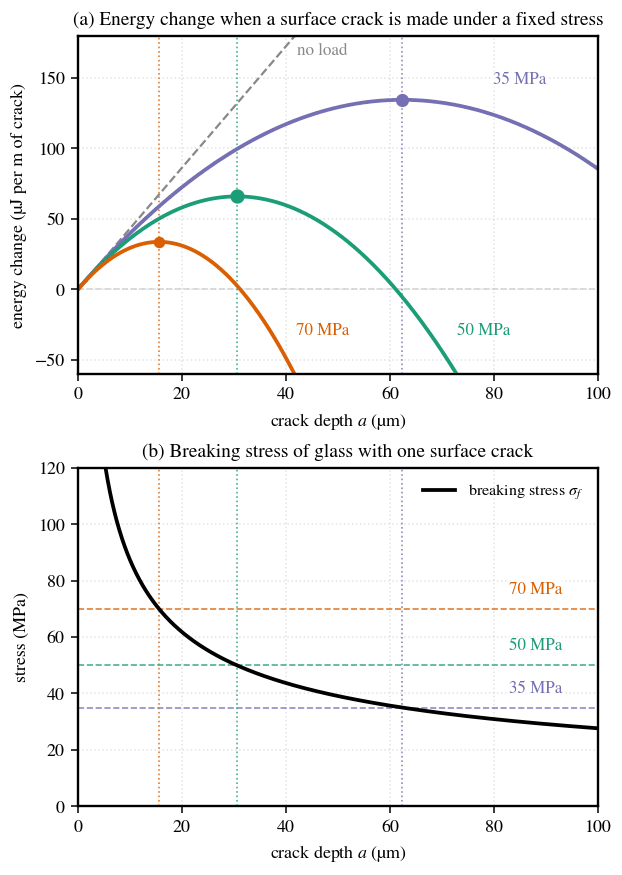

Two stacked panels share a horizontal axis, crack depth $a$ from 0 to 100 µm. They show a continuum fracture model of a thin glass plate with one long, sharp surface crack, its surface cost estimated from a Si–O bond count.

In the upper panel, energy change per metre of crack is plotted. A grey dashed line, "no load", rises straight from the origin, reaching 150 µJ/m near 35 µm. Three solid arches leave the origin along it, then bend down: orange (70 MPa), green (50 MPa) and purple (35 MPa), with progressively higher, deeper maxima. Dotted verticals drop from these maxima to the lower panel, where each meets a falling black breaking-stress curve at the matching horizontal stress line.

The dashed slope is the fracture energy, $W\approx4.3$ J/m² here. At each maximum, the elastic energy released by further cracking just pays this cost. With Young's modulus $E$, free-surface factor $Y=1.121$ and breaking stress $\sigma_f$,

$$W=\frac{\pi Y^2\sigma_f^2a}{E}.$$

The green crossing returns 4.3 J/m² because both panels assume that $W$. In a real test $W$ is unknown, and the same balance yields it from a load cell and a microscope, without a direct energy measurement. The depth must be that at instability: in moist air, slow growth can first deepen the initial flaw.